\section*{Charge and current pulse of a passively quenched microcell: response to cooling}

\subsection*{Result}

A microcell of a silicon photomultiplier is modelled as an avalanche diode of capacitance $C_d$ in series with a quench resistor $R_q$, which is shunted by a parasitic capacitance $C_q$. These elements are linear, and $C=C_d+C_q$. The bias source and the load have zero impedance, so the voltage across the cell stays at $V_{br}+V$, with $V_{br}$ the breakdown voltage and $V$ the overvoltage. Currents are positive in the direction of the diode's reverse current.

A single avalanche starts at $t=0$ in the fully charged cell. It carries the current $i_a=u/R_d$, where $u$ is the diode voltage in excess of $V_{br}$ and $R_d$ is the resistance of the conducting diode. It stops when $i_a$ has fallen to a threshold $I_L$. The cell is taken to fire and to quench:
\begin{equation}
\frac{V}{R_q+R_d}<I_L<\frac{V}{R_d}.
\label{eq:quench}
\end{equation}
In the limit $R_d\to0$ at fixed $I_L>V/R_q$, the load current for $t\ge0$ is a prompt spike followed by an exponential tail:
\begin{equation}
i(t)=VC_q\,\delta(t)+I_0\,e^{-t/\tau},\qquad
\tau=R_qC,\qquad I_0=\frac{V}{R_q}\,\frac{C_d}{C}.
\label{eq:pulse}
\end{equation}
The spike carries $VC_q$ and the tail $I_0\tau=VC_d$. The total charge and the prompt share are therefore
\begin{equation}
Q=V(C_d+C_q),\qquad f=\frac{C_q}{C_d+C_q}.
\label{eq:charge}
\end{equation}
An integrating gate that includes the spike and closes at $t=t_g$ collects
\begin{equation}
Q_g=V\left[C_q+C_d\left(1-e^{-x}\right)\right],\qquad x=\frac{t_g}{\tau}.
\label{eq:gate}
\end{equation}

\subsection*{Question}

A model cell with a polysilicon resistor has the assumed parameters $C_d=$ 80~fF, $C_q=$ 10~fF, $I_L=$ 20~$\mu$A and, at 300~K, $R_q=$ 300~k$\Omega$. Cooling to 77~K is assumed to multiply $R_q$ by $k=$ 5, to 1.5~M$\Omega$, and to leave the capacitances, $R_d$ and $I_L$ unchanged. All numerical results belong to this model. The cell runs at $V=$ 3~V with a gate of $t_g=$ 50~ns. How do $Q$, $f$, $\tau$, $I_0$ and $Q_g$ respond to each of the following changes?

\begin{enumerate}
\item[(a)] The cell is cooled to 77~K, with the bias adjusted to keep $V$ fixed.
\item[(b)] In the cold cell, $V$ is raised to 4~V.
\item[(c)] In the cold cell, $C_q$ is doubled.
\item[(d)] In the cold cell, $C_d$ is doubled.
\end{enumerate}

\subsection*{Prediction by reasoning}

The capacitances and the overvoltage fix how much charge flows; the resistor fixes how fast the tail delivers it. For the gated charge, differentiation of Eq.~\eqref{eq:gate} gives
\begin{align}
\frac{\partial Q_g}{\partial R_q}&=-\frac{VC_d}{R_q}\,xe^{-x},\label{eq:dR}\\
\frac{\partial Q_g}{\partial C_q}&=V\left[1-(1-f)\,xe^{-x}\right],\label{eq:dCq}\\
\frac{\partial Q_g}{\partial C_d}&=V\left[1-e^{-x}-(1-f)\,xe^{-x}\right].\label{eq:dCd}
\end{align}
The inequalities $1-e^{-x}<x$ and $C_d<C$ supply the bounds
\begin{equation}
Q_g<VC_q+I_0t_g<V\left(C_q+\frac{t_g}{R_q}\right).
\label{eq:bound}
\end{equation}

\paragraph{(a) Cooling.} Equation~\eqref{eq:charge} does not contain $R_q$, so $Q$ and $f$ stay the same. The tail keeps its area while becoming $k$ times longer and $k$ times lower. By Eq.~\eqref{eq:dR} the gated charge falls. The first bound in Eq.~\eqref{eq:bound} limits it to 119~fC, less than half of $Q$.

\paragraph{(b) Higher overvoltage.} The current in Eq.~\eqref{eq:pulse} is proportional to $V$. Hence $Q$, $I_0$ and $Q_g$ each rise by 33\,\%, while $f$ and $\tau$ stay the same. A fall of $V_{br}$ at fixed bias raises $V$ and acts in the same way.

\paragraph{(c) Doubled $C_q$.} The total capacitance grows by the factor $1+f$, and so do $Q$ and $\tau$; here and in (d), $f$ is the share before the change. The prompt charge doubles. The tail charge stays at $VC_d$, so $I_0$ is divided by $1+f$. Since $xe^{-x}\le1/e$, the derivative in Eq.~\eqref{eq:dCq} lies between $V(1-1/e)$ and $V$. The gate thus gains between 19.0~fC and 30~fC.

\paragraph{(d) Doubled $C_d$.} The total capacitance, $Q$ and $\tau$ grow by the factor $2-f$. The prompt charge is unchanged, so its share is divided by $2-f$. The tail charge doubles, and $I_0$ rises by the factor $2/(2-f)$. Since $e^x>1+x$, the derivative in Eq.~\eqref{eq:dCd} is positive and the gate gains charge. The second bound in Eq.~\eqref{eq:bound} does not contain $C_d$, so $Q_g$ stays below 130~fC however large $C_d$ is made.

\subsection*{Calculation}

The condition $V/R_q<I_L$ holds in all five states, and Eqs.~\eqref{eq:pulse}--\eqref{eq:gate} give the following values.

\begin{center}
\begin{tabular}{lccccc}
\hline
State & $Q$ (fC) & $f$ (\%) & $\tau$ (ns) & $I_0$ ($\mu$A) & $Q_g$ (fC)\\
\hline
Warm & 270 & 11.1 & 27 & 8.89 & 232\\
(a) Cold & 270 & 11.1 & 135 & 1.78 & 104\\
(b) Cold, higher $V$ & 360 & 11.1 & 135 & 2.37 & 139\\
(c) Cold, $2C_q$ & 300 & 20 & 150 & 1.60 & 128\\
(d) Cold, $2C_d$ & 510 & 5.88 & 255 & 1.88 & 115\\
\hline
\end{tabular}
\end{center}

Cooling lowers the collected fraction $Q_g/Q$ from 86.0\,\% to 38.6\,\%. Because $t_g$ and $R_q$ enter Eq.~\eqref{eq:gate} through their ratio, a gate $k$ times longer, 250~ns, restores the warm fraction. The quenching limit on the overvoltage, $I_LR_q$, rises from 6.0~V to 30~V.

In the cold cell, doubling $C_q$ raises $Q$ by 11\,\% and $Q_g$ by 23\,\%; the gain of 23.7~fC lies in the predicted interval. Doubling $C_d$ raises $Q$ by 89\,\% and $Q_g$ by 11\,\%. Change (c) thus adds less total charge than change (d), yet puts more charge into the gate.

This comparison of changes (c) and (d) depends on the gate length, as the plot of Eq.~\eqref{eq:gate} against $t_g$ at $V=$ 3~V shows for the warm cell and the cold states (a), (c) and (d). The larger spike keeps (c) ahead up to $t_g\approx$ 80~ns, beyond which the larger tail charge of (d) wins. Cooling alone shifts the warm curve to gates $k$ times longer and leaves its plateau at $Q=$ 270~fC.

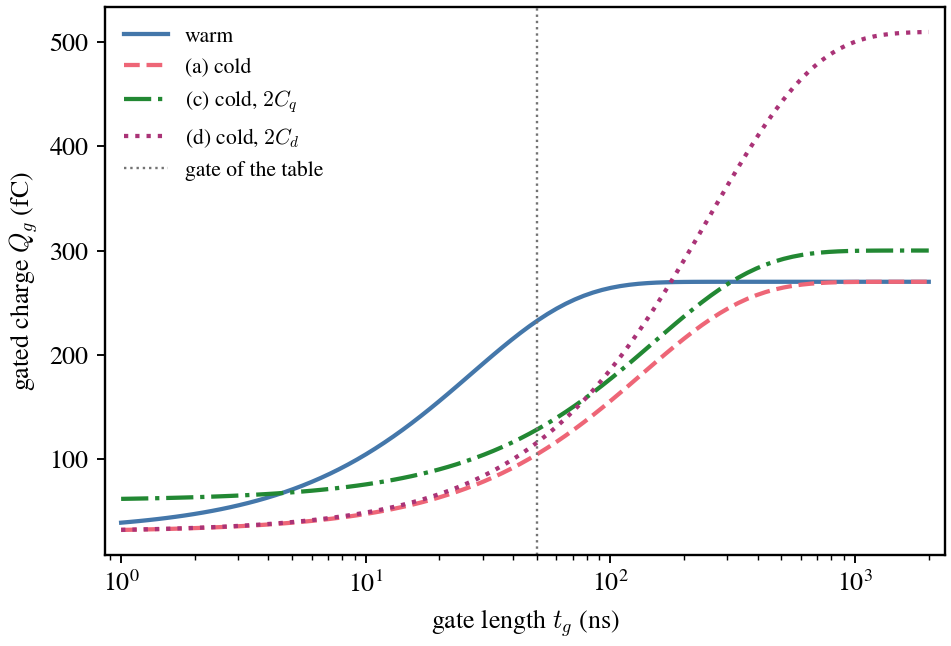

\subsection*{Proof}

Let $w=V-u$ be the voltage across the quench resistor, with $w(0)=0$. The same current passes through the quench elements and through the diode:
\begin{equation}
i=\frac{w}{R_q}+C_q\dot w=i_a-C_d\dot w,
\qquad\text{so that}\qquad
C\dot w+\frac{w}{R_q}=i_a.
\label{eq:node}
\end{equation}

\paragraph{Discharge.} With $i_a=(V-w)/R_d$, the solution is
\begin{equation}
w=I_\infty R_q\left(1-e^{-t/\tau_d}\right),\qquad
I_\infty=\frac{V}{R_q+R_d},\qquad
\tau_d=\frac{CR_qR_d}{R_q+R_d}.
\end{equation}
The avalanche current $i_a=I_\infty+(V/R_d-I_\infty)e^{-t/\tau_d}$ decays from $V/R_d$ towards $I_\infty$. By Eq.~\eqref{eq:quench} it reaches $I_L$ at the finite time
\begin{equation}
t_1=\tau_d\ln\frac{V/R_d-I_\infty}{I_L-I_\infty},
\end{equation}
when $w$ equals $w_1=V-R_dI_L$. Up to then the load has received $C_qw_1+\int_0^{t_1}(w/R_q)\,dt$, and the integral is smaller than $Vt_1/R_q$. As $R_d\to0$, $\tau_d$ vanishes linearly while the logarithm diverges more slowly, so $t_1\to0$ and $w_1\to V$. The charge $VC_q$ then arrives in a vanishing time, which is the spike of Eq.~\eqref{eq:pulse}.

\paragraph{Recovery.} For $t>t_1$, $i_a=0$ and Eq.~\eqref{eq:node} gives $w=w_1e^{-(t-t_1)/\tau}$. The load current is
\begin{equation}
i=-C_d\dot w=\frac{w_1C_d}{R_qC}\,e^{-(t-t_1)/\tau},
\end{equation}
which tends to the tail of Eq.~\eqref{eq:pulse}. Integration of that pulse yields Eqs.~\eqref{eq:charge} and \eqref{eq:gate}. In the same limit the diode recovers as $u=V(1-e^{-t/\tau})$ and regains nine tenths of its overvoltage at $t=\tau\ln10$. Cooling lengthens this time from 62.2~ns to 311~ns.

\paragraph{Finite diode resistance.} Since $w$ starts and ends at zero, Eq.~\eqref{eq:node} makes the total load charge equal to the avalanche charge:
\begin{equation}
Q=\int_0^{t_1}i_a\,dt=I_\infty t_1+\tau_d\left(\frac{V}{R_d}-I_L\right),
\end{equation}
which tends to $VC$ as $R_d\to0$. For an assumed $R_d=$ 1~k$\Omega$ it gives 272.4~fC in the warm cell and 268.9~fC in the cold cell of case (a). Both lie within one per cent of $VC$, and the rise of $R_q$ by the factor $k$ lowers the total charge by 1.3\,\%.